For two inequivalent electrons with orbital angular momenta $l_1,l_2$ and spin $s=\tfrac12$, the overlap of a $jj$-coupled state with an $LS$-coupled state is

$$
T\equiv\langle (l_1s)j_1,(l_2s)j_2;J\,|\,(l_1l_2)L,(ss)S;J\rangle
=\sqrt{[j_1][j_2][L][S]}\,
\begin{Bmatrix} l_1&l_2&L\\ s&s&S\\ j_1&j_2&J\end{Bmatrix}. \tag{1}
$$

Here $[x]=2x+1$, and the braces denote the 9j symbol defined in note 5. Notes 1 to 5 derive (1), notes 6 and 7 draw its general consequences, and the remaining notes evaluate and apply it for a configuration with one s electron.

**1. At "two electrons": the space in which the overlap is taken.**

The two electrons move in a central field, which includes the effect of any closed shells. They occupy the subshells $n_1l_1$ and $n_2l_2$. The orbitals are orthonormal, and each subshell has one radial function, shared by its levels $j=l\pm\tfrac12$. "Inequivalent" means $(n_1,l_1)\neq(n_2,l_2)$, so $l_1=l_2$ is allowed if the principal quantum numbers differ. Angular momenta are measured in units of $\hbar$.

Begin with electron 1 in the first subshell and electron 2 in the second. The product states $|m_1\mu_1;m_2\mu_2\rangle$, with orbital projections $m_i$ and spin projections $\mu_i$, are an orthonormal basis of a space $\mathcal W$ of dimension $4[l_1][l_2]$. Because the radial functions do not depend on $j$, both coupling schemes combine these same product states. This is why (1) contains no radial integral.

**2. At the parentheses: they fix an order, and the order fixes signs.**

The symbol $(ab)c$ means that $a$ is the first and $b$ the second angular momentum in the Clebsch–Gordan coefficient $C^{c\gamma}_{a\alpha,b\beta}$. We use the Condon–Shortley convention. The coefficients are real, the ladder operators have non-negative matrix elements, and in the state with $\gamma=c$ the coefficient with $\alpha=a$ is positive. The 3j symbol is defined by

$$
C^{c\gamma}_{a\alpha,b\beta}=(-1)^{a-b+\gamma}\sqrt{[c]}
\begin{pmatrix}a&b&c\\ \alpha&\beta&-\gamma\end{pmatrix}. \tag{2}
$$

It vanishes unless its projections add to zero and $a,b,c$ satisfy the triangle condition. We use two of its standard symmetries: exchanging two columns multiplies it by $(-1)^{a+b+c}$, and so does reversing all three projections.

With these conventions the two bases of $\mathcal W$ are

$$
|LS;JM\rangle=\sum C^{JM}_{LM_L,SM_S}\,C^{LM_L}_{l_1m_1,l_2m_2}\,C^{SM_S}_{s\mu_1,s\mu_2}\,|m_1\mu_1;m_2\mu_2\rangle, \tag{3}
$$

$$
|j_1j_2;JM\rangle=\sum C^{JM}_{j_1\nu_1,j_2\nu_2}\,C^{j_1\nu_1}_{l_1m_1,s\mu_1}\,C^{j_2\nu_2}_{l_2m_2,s\mu_2}\,|m_1\mu_1;m_2\mu_2\rangle. \tag{4}
$$

The sums run over all projections except $M$. Each coupling step is an orthogonal transformation, so each basis is orthonormal and complete in $\mathcal W$.

**3. At "inequivalent": where the Pauli principle went.**

The states (3) and (4) are not antisymmetric. Let $P$ exchange the space and spin coordinates of the electrons. The physical state belonging to $\psi\in\mathcal W$ is $A\psi$, with $A=(1-P)/\sqrt2$. Since $P$ is Hermitian and $P^2=1$, we have $A^\dagger A=1-P$. For any operator $O$ that commutes with $P$,

$$
\langle A\phi|O|A\psi\rangle=\langle\phi|O|\psi\rangle-\langle\phi|OP|\psi\rangle. \tag{5}
$$

Set $O=1$. In $\phi$ electron 1 occupies the first subshell, and in $P\psi$ it occupies the second. Orbitals of different subshells are orthogonal, so the last term vanishes and $\langle A\phi|A\psi\rangle=\langle\phi|\psi\rangle$.

Antisymmetrization therefore preserves every norm and every overlap in $\mathcal W$. No state is lost, no factor $\sqrt2$ remains, and $T$ can be computed from (3) and (4) as they stand. This is the step that uses inequivalence.

**4. At the missing $M$: why one number serves a whole multiplet.**

Both bases consist of eigenstates of $\mathbf J^2$ and $J_z$ for the same operator $\mathbf J=\mathbf l_1+\mathbf l_2+\mathbf s_1+\mathbf s_2$. States with different $J$ or different $M$ are therefore orthogonal. For equal $J$ and $M$, call the overlap $T_M$. For $M<J$ the number $\kappa=\sqrt{J(J+1)-M(M+1)}$ is nonzero. Letting $J_+$ act first to the right, and then as its adjoint $J_-$ to the left, gives

$$
\kappa\,T_{M+1}=\langle j_1j_2;J,M+1|J_+|LS;JM\rangle=\kappa\,T_M .
$$

Thus $T_M$ does not depend on $M$. We may replace it by its average over the $[J]$ values of $M$, which puts $M$ on the same footing as the other projections.

**5. At the braces: how six coefficients become one symbol with no phase left over.**

Take the scalar product of (4) with (3), use the orthonormality of the product states, and average over $M$:

$$
T=\frac1{[J]}\sum
C^{j_1\nu_1}_{l_1m_1,s\mu_1}C^{j_2\nu_2}_{l_2m_2,s\mu_2}C^{JM}_{j_1\nu_1,j_2\nu_2}
C^{LM_L}_{l_1m_1,l_2m_2}C^{SM_S}_{s\mu_1,s\mu_2}C^{JM}_{LM_L,SM_S}. \tag{6}
$$

The sum now runs over all nine projections. The 9j symbol is defined as a sum of the same size, with one 3j symbol for each row and one for each column:

$$
\begin{aligned}
\begin{Bmatrix}a&b&c\\ d&e&f\\ g&h&i\end{Bmatrix}
=\sum_{\text{all }m}&
\begin{pmatrix}a&b&c\\ m_a&m_b&m_c\end{pmatrix}
\begin{pmatrix}d&e&f\\ m_d&m_e&m_f\end{pmatrix}
\begin{pmatrix}g&h&i\\ m_g&m_h&m_i\end{pmatrix}\\
\times&
\begin{pmatrix}a&d&g\\ m_a&m_d&m_g\end{pmatrix}
\begin{pmatrix}b&e&h\\ m_b&m_e&m_h\end{pmatrix}
\begin{pmatrix}c&f&i\\ m_c&m_f&m_i\end{pmatrix}.
\end{aligned} \tag{7}
$$

To bring (6) into this form, insert (2) six times and follow the square roots, the projections and the phase separately.

*The square roots.* They multiply to $[J]\sqrt{[j_1][j_2][L][S]}$, because $J$ is the resultant of two of the couplings. The factor $[J]$ cancels the $1/[J]$ of the average. This explains why the four intermediate angular momenta stand under the root in (1) and $J$ does not.

*The projections.* The six 3j symbols are

$$
\begin{aligned}
&\begin{pmatrix}l_1&s&j_1\\ m_1&\mu_1&-\nu_1\end{pmatrix}
\begin{pmatrix}l_2&s&j_2\\ m_2&\mu_2&-\nu_2\end{pmatrix}
\begin{pmatrix}j_1&j_2&J\\ \nu_1&\nu_2&-M\end{pmatrix}\\
\times&\begin{pmatrix}l_1&l_2&L\\ m_1&m_2&-M_L\end{pmatrix}
\begin{pmatrix}s&s&S\\ \mu_1&\mu_2&-M_S\end{pmatrix}
\begin{pmatrix}L&S&J\\ M_L&M_S&-M\end{pmatrix}.
\end{aligned}
$$

In (7) each projection has the same sign in its two appearances, whereas here $\nu_1,\nu_2,M_L,M_S$ appear once with each sign. Reverse all projections in the third and sixth symbols. This costs a factor $(-1)^{\varphi_1}$ with

$$
\varphi_1=(j_1+j_2+J)+(L+S+J).
$$

Now take $-\nu_1,-\nu_2,-M_L,-M_S$ as summation variables, which leaves their ranges unchanged. The product becomes the summand of (7), with rows $(l_1,l_2,L)$, $(s,s,S)$ and $(j_1,j_2,J)$.

*The phase.* The six phase factors from (2) have the total exponent

$$
\begin{aligned}
\varphi_2={}&(l_1-s+\nu_1)+(l_2-s+\nu_2)+(j_1-j_2+M)\\
&+(l_1-l_2+M_L)+M_S+(L-S+M).
\end{aligned}
$$

In every nonzero term $\nu_1+\nu_2=M_L+M_S=M$. Hence

$$
\varphi_1+\varphi_2=2\,\bigl[\,l_1+(j_1-s)+L+J+2M\,\bigr].
$$

For two electrons $l_1$, $j_1-s$, $L$, $J$ and $M$ are integers, so the exponent is even and every term has the phase $+1$. This proves (1) under the premises of notes 1 and 2.

**6. At the direction of the transformation: the inverse needs no new formula.**

For fixed $J$, arrange the coefficients as a matrix with rows $(j_1,j_2)$ and columns $(L,S)$. It is real and connects two orthonormal bases, so it is orthogonal and its inverse is its transpose:

$$
|LS;JM\rangle=\sum_{j_1j_2}T_{j_1j_2,LS}\,|j_1j_2;JM\rangle,\qquad
|j_1j_2;JM\rangle=\sum_{LS}T_{j_1j_2,LS}\,|LS;JM\rangle .
$$

The square $T^2$ is both the weight of a given $jj$ state in an $LS$ state and the weight of that $LS$ state in the $jj$ state. The weights in each row and in each column add to one. By (7), a coefficient vanishes unless all three rows and all three columns of the 9j symbol satisfy the triangle condition.

**7. At the order of the entries: what another convention changes.**

Equation (2) and the column symmetry of the 3j symbol give

$$
C^{c\gamma}_{b\beta,a\alpha}=(-1)^{a+b-c}\,C^{c\gamma}_{a\alpha,b\beta}.
$$

Coupling spin before orbit for electron $i$ therefore multiplies $T$ by $(-1)^{l_i+s-j_i}$. Coupling $S$ before $L$ multiplies it by $(-1)^{L+S-J}$.

Listing the two subshells in the opposite order exchanges the first two columns of the 9j symbol. In (7) this exchanges two columns in each of the three 3j symbols that belong to rows, and it merely reorders the other three factors. The coefficient is multiplied by $(-1)^\Sigma$, where

$$
\Sigma=l_1+l_2+L+1+S+j_1+j_2+J \tag{8}
$$

is the sum of all nine entries. These changes leave each $T^2$ unchanged. When a superposition is transformed, however, amplitudes are added before they are squared, so the amplitudes and the matrix $T$ must refer to the same convention.

**8. At the case $l_1=0$: the whole matrix from product states.**

Let $l_1=0$ and $l_2=l\ge1$. Then $L=l$ and $j_1=\tfrac12$, and we write $j$ for $j_2$. The $LS$ levels are the singlet ${}^1L_l$ and the triplets ${}^3L_{l-1}$, ${}^3L_l$, ${}^3L_{l+1}$, with $J$ as the subscript. In the $jj$ scheme, $j=l+\tfrac12$ gives $J=l$ and $l+1$, while $j=l-\tfrac12$ gives $J=l-1$ and $l$. The matrix thus consists of a $2\times2$ block for $J=l$ and two single elements.

By note 4 we are free to choose $M$, and we take $M=J$. For any coupling $(ab)c$, write the uncoupled states as $|\alpha,\beta\rangle$. The state with $c=\gamma=a+b$ is $|a,b\rangle$. Lowering it once, and then forming the orthogonal combination with the sign prescribed in note 2, gives

$$
\begin{aligned}
|c=a+b,\ \gamma=c-1\rangle&=\frac{\sqrt a\,|a-1,b\rangle+\sqrt b\,|a,b-1\rangle}{\sqrt{a+b}},\\
|c=a+b-1,\ \gamma=c\rangle&=\frac{\sqrt a\,|a,b-1\rangle-\sqrt b\,|a-1,b\rangle}{\sqrt{a+b}}.
\end{aligned} \tag{9}
$$

Abbreviate the product states as $|\mu_1;m_2,\mu_2\rangle$, with arrows for the spins. Three of them have $M=l$:

$$
u_1=|{\uparrow};l,{\downarrow}\rangle,\qquad u_2=|{\downarrow};l,{\uparrow}\rangle,\qquad u_3=|{\uparrow};l-1,{\uparrow}\rangle .
$$

*The $LS$ states.* With $a=b=\tfrac12$, (9) gives the spin states $({\uparrow\downarrow}\pm{\downarrow\uparrow})/\sqrt2$, the upper sign for the triplet and the lower for the singlet. Its second line with $a=l$, $b=1$ then couples the triplet to $J=l$:

$$
|{}^1L_l\rangle=\frac{u_1-u_2}{\sqrt2},\qquad
|{}^3L_l\rangle=\frac{\sqrt l\,(u_1+u_2)-\sqrt2\,u_3}{\sqrt{2l+2}} .
$$

*The $jj$ states.* With $a=l$, $b=\tfrac12$, (9) gives the states of electron 2 with projection $l-\tfrac12$:

$$
|j=l+\tfrac12\rangle=\frac{\sqrt{2l}\,|l-1,{\uparrow}\rangle+|l,{\downarrow}\rangle}{\sqrt{2l+1}},\qquad
|j=l-\tfrac12\rangle=\frac{\sqrt{2l}\,|l,{\downarrow}\rangle-|l-1,{\uparrow}\rangle}{\sqrt{2l+1}} .
$$

Denote the two-electron states with $J=M=l$ and $j=l\pm\tfrac12$ by $|\pm\rangle$. The state $|+\rangle$ follows from the second line of (9) with $a=\tfrac12$, $b=l+\tfrac12$. In $|-\rangle$ both electrons have their largest projections. Therefore

$$
|+\rangle=\frac{u_1-(2l+1)u_2+\sqrt{2l}\,u_3}{\sqrt{(2l+1)(2l+2)}},\qquad
|-\rangle=\frac{\sqrt{2l}\,u_1-u_3}{\sqrt{2l+1}} .
$$

*The overlaps.* Since the $u_i$ are orthonormal,

$$
\begin{aligned}
\langle+|{}^1L_l\rangle&=\frac{2l+2}{\sqrt{2(2l+1)(2l+2)}},&
\langle+|{}^3L_l\rangle&=\frac{-2l\sqrt l-2\sqrt l}{(2l+2)\sqrt{2l+1}},\\
\langle-|{}^1L_l\rangle&=\frac{\sqrt{2l}}{\sqrt{2(2l+1)}},&
\langle-|{}^3L_l\rangle&=\frac{\sqrt2\,l+\sqrt2}{\sqrt{(2l+1)(2l+2)}} .
\end{aligned}
$$

With rows $+,-$ and columns ${}^1L_l,{}^3L_l$, these reduce to a rotation matrix:

$$
T=\frac1{\sqrt{2l+1}}\begin{pmatrix}\sqrt{l+1}&-\sqrt l\\ \sqrt l&\sqrt{l+1}\end{pmatrix}
=\begin{pmatrix}\cos\theta_0&-\sin\theta_0\\ \sin\theta_0&\cos\theta_0\end{pmatrix},
\qquad \tan\theta_0=\sqrt{\frac l{l+1}} . \tag{10}
$$

The singlet has the weights

$$
w_+=\frac{l+1}{2l+1}\quad\text{on } j=l+\tfrac12,\qquad
w_-=\frac{l}{2l+1}\quad\text{on } j=l-\tfrac12, \tag{11}
$$

and the triplet with $J=l$ has the same weights interchanged. In this block (8) reads $\Sigma=3l+\tfrac32+S+j$, which is odd for the two off-diagonal elements. These two change sign if the s electron is listed second.

*The single elements.* Each has modulus one, by note 6. For $J=M=l+1$ both schemes give the state $|{\uparrow};l,{\uparrow}\rangle$, so $T=+1$. For $J=M=l-1$, compare the coefficients of $|{\downarrow};l,{\downarrow}\rangle$. In the $LS$ state the coefficient is positive by note 2, since $M_L=L$. In the $jj$ state, two applications of (9) give $-\sqrt{(2l-1)/(2l)}\,\sqrt{2l/(2l+1)}$, which is negative. Hence $T=-1$.

**9. At the singlet weights: why they are ratios of degeneracies.**

Both weights in (11) can be written as $[j]/(2[l])$, the fraction of the $2[l]$ states of the subshell that belong to the level $j$. Comparison with (1) shows that the 9j symbol has the same value for both $j$:

$$
\begin{Bmatrix}0&l&l\\ \tfrac12&\tfrac12&0\\ \tfrac12&j&l\end{Bmatrix}=\frac1{2(2l+1)} .
$$

The weights also follow from an argument that needs no phase convention. A singlet is an orbital state times a spin state in which $\langle\mathbf s_2\rangle=0$, so $\langle\mathbf l_2\cdot\mathbf s_2\rangle=0$. The eigenvalues of $\mathbf l_2\cdot\mathbf s_2$ are $\tfrac12\{j(j+1)-l(l+1)-\tfrac34\}$, that is, $l/2$ for $j=l+\tfrac12$ and $-(l+1)/2$ for $j=l-\tfrac12$. Thus

$$
\frac l2\,w_+-\frac{l+1}2\,w_-=0,\qquad w_++w_-=1,
$$

and the solution is (11). The argument does not use $l_1=0$. For any singlet of two inequivalent electrons, the weight of $j_2$ summed over $j_1$ is therefore $[j_2]/(2[l_2])$.

**10. At the use of the matrix: each interaction is diagonal in one basis.**

Add to the central field the Coulomb repulsion $U$ of the two electrons and a one-electron spin–orbit interaction. The latter equals $\zeta\,\mathbf l\cdot\mathbf s$ in the subshell $l$ and vanishes in the s subshell. As a further premise, the Hamiltonian is restricted to the single configuration of note 8.

Apply (5) to $U$, and write $P$ as the product of an orbital exchange and a spin exchange. The spin exchange is $-1$ on the singlet and $+1$ on the triplet. Both $U$ and the orbital exchange are rotational scalars that do not act on spin. By the Wigner–Eckart theorem, the direct and exchange integrals are then constant over the orbital multiplet $L=l$. Absorb the direct integral into the zero of energy and call the exchange integral $K$. The Coulomb energy is $+K$ for the singlet and $-K$ for the triplets.

For a one-electron operator the last term of (5) vanishes, because the other electron contributes an overlap of orthogonal orbitals. The spin–orbit interaction is therefore diagonal in the $jj$ basis, with the eigenvalues of note 9 multiplied by $\zeta$. Equation (10) carries it into the $LS$ basis:

$$
T^{\mathsf T}\begin{pmatrix}l/2&0\\0&-(l+1)/2\end{pmatrix}T
=-\frac12\begin{pmatrix}0&\sqrt{l(l+1)}\\ \sqrt{l(l+1)}&1\end{pmatrix}.
$$

The Hamiltonian for $J=l$, in the basis ${}^1L_l,{}^3L_l$, is

$$
H=\begin{pmatrix}K&-\tfrac12\zeta\sqrt{l(l+1)}\\ -\tfrac12\zeta\sqrt{l(l+1)}&-K-\tfrac12\zeta\end{pmatrix}.
$$

Its upper and lower eigenvalues, and the energies of the two levels that are the same in both schemes, are

$$
\begin{aligned}
E_{\rm u,l}&=-\frac\zeta4\pm\sqrt{\Bigl(K+\frac\zeta4\Bigr)^2+\frac{\zeta^2\,l(l+1)}4},\\
E_{J=l+1}&=-K+\frac{l\,\zeta}2,\qquad E_{J=l-1}=-K-\frac{(l+1)\zeta}2 .
\end{aligned} \tag{12}
$$

Take $K>0$ and $\zeta>0$. The matrix $H+\zeta/4$ is traceless, and its upper eigenvector is $(\cos\theta,-\sin\theta)$ with

$$
\tan2\theta=\frac{2\zeta\sqrt{l(l+1)}}{4K+\zeta},\qquad 0<\theta<\frac\pi4 . \tag{13}
$$

Multiplying this vector by (10) expresses the upper state in both bases:

$$
|{\rm u}\rangle=\cos\theta\,|{}^1L_l\rangle-\sin\theta\,|{}^3L_l\rangle
=\cos(\theta_0-\theta)\,|+\rangle+\sin(\theta_0-\theta)\,|-\rangle . \tag{14}
$$

The lower state is the orthogonal combination. As $\zeta/K\to0$, $\theta\to0$ and the upper state becomes the singlet. As $K/\zeta\to0$, $\tan2\theta\to2\sqrt{l(l+1)}=\tan2\theta_0$ and it becomes $|+\rangle$. The angle $\theta_0$ fixed by the 9j symbols is thus the total angle through which the eigenvectors turn between the two coupling limits.

**11. At 6s5d of Ba I: the numbers.**

Describe this configuration of neutral barium by a 6s electron, listed first, and a 5d electron outside closed shells, so that $l=2$. Label the $jj$ states $(j_1,j_2)_J$. Note 8 gives $|{}^3D_3\rangle=|(\tfrac12,\tfrac52)_3\rangle$ and $|{}^3D_1\rangle=-|(\tfrac12,\tfrac32)_1\rangle$, and for $J=2$

$$
\begin{aligned}
|{}^1D_2\rangle&=\sqrt{\tfrac35}\,|(\tfrac12,\tfrac52)_2\rangle+\sqrt{\tfrac25}\,|(\tfrac12,\tfrac32)_2\rangle,\\
|{}^3D_2\rangle&=-\sqrt{\tfrac25}\,|(\tfrac12,\tfrac52)_2\rangle+\sqrt{\tfrac35}\,|(\tfrac12,\tfrac32)_2\rangle .
\end{aligned}
$$

The rotation angle is $\theta_0$ = 39.23°. These coefficients do not depend on $K$ or $\zeta$.

For the Hamiltonian take the assumed model parameters $K/hc$ = 1000 cm⁻¹ and $\zeta/hc$ = 200 cm⁻¹. The energies and mixings that follow are those of this model. Equation (13) gives $\theta$ = 6.57°, and (12) and (14) give the four levels, with the zero of energy chosen in note 10.

| Level | $E/hc$ (cm⁻¹) | Singlet weight | Weight of $j_2=\tfrac52$ | Weight of $j_2=\tfrac32$ |
|---|---|---|---|---|
| $J=2$, upper | 1028 | 0.987 | 0.709 | 0.291 |
| $J=3$ | -800 | 0 | 1 | 0 |
| $J=2$, lower | -1128 | 0.013 | 0.291 | 0.709 |
| $J=1$ | -1300 | 0 | 0 | 1 |

The upper level has a triplet weight of 1.3 %, yet its weight of $j_2=\tfrac52$ is 70.9 %, against $\tfrac35$ for the pure singlet. Expanding the square of the amplitude in (14) shows the source of the shift:

$$
\cos^2(\theta_0-\theta)=\frac35-\frac15\sin^2\theta+\frac{\sqrt6}5\sin2\theta .
$$

The second term, of second order in $\theta$, subtracts 0.0026. The third is the interference of the singlet and triplet amplitudes. It is of first order in $\theta$ and adds 0.111.

The sign of this interference term is the product of the relative sign in the first row of (10) and the relative sign of the singlet and triplet amplitudes in (14). Combining the amplitudes found in the order 6s5d with the matrix for the order 5d6s would reverse it and give the incorrect weight $\cos^2(\theta_0+\theta)$ = 0.486. With one order used throughout, the weight of $(\tfrac12,\tfrac52)_2$ in the upper level of the model is 0.709.

Equations (13) and (14) give the weights in the upper level at any ratio $\zeta/K$, and the figure follows them for $l=2$ from $LS$ to $jj$ coupling; the model lies at $\zeta/K$ = 0.20. As the ratio grows, the singlet weight $\cos^2\theta$ falls from 1 to $\tfrac35$, while the weight $\cos^2(\theta_0-\theta)$ of $j_2=\tfrac52$ rises from $\tfrac35$ to 1 and starts to change much earlier because of the interference term. The incorrect weight $\cos^2(\theta_0+\theta)$, obtained by mixing the two orders, also starts at $\tfrac35$ but moves the wrong way and tends to 0.04 instead of 1.

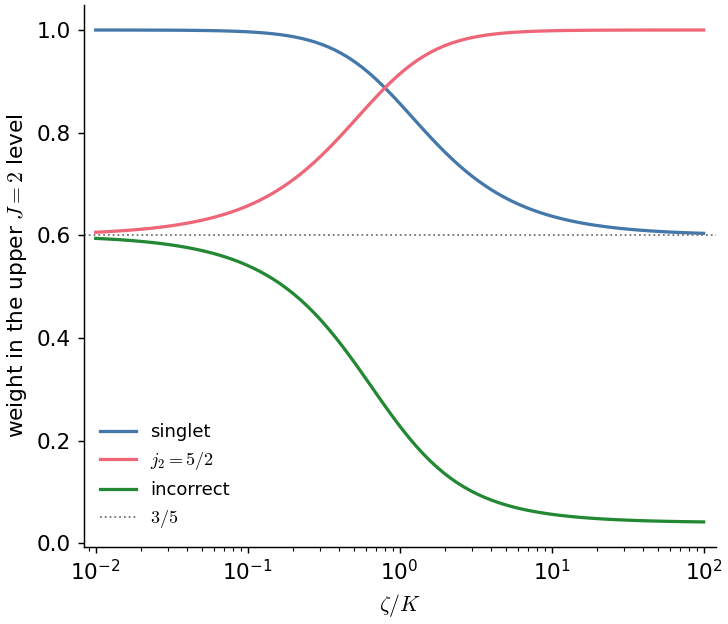

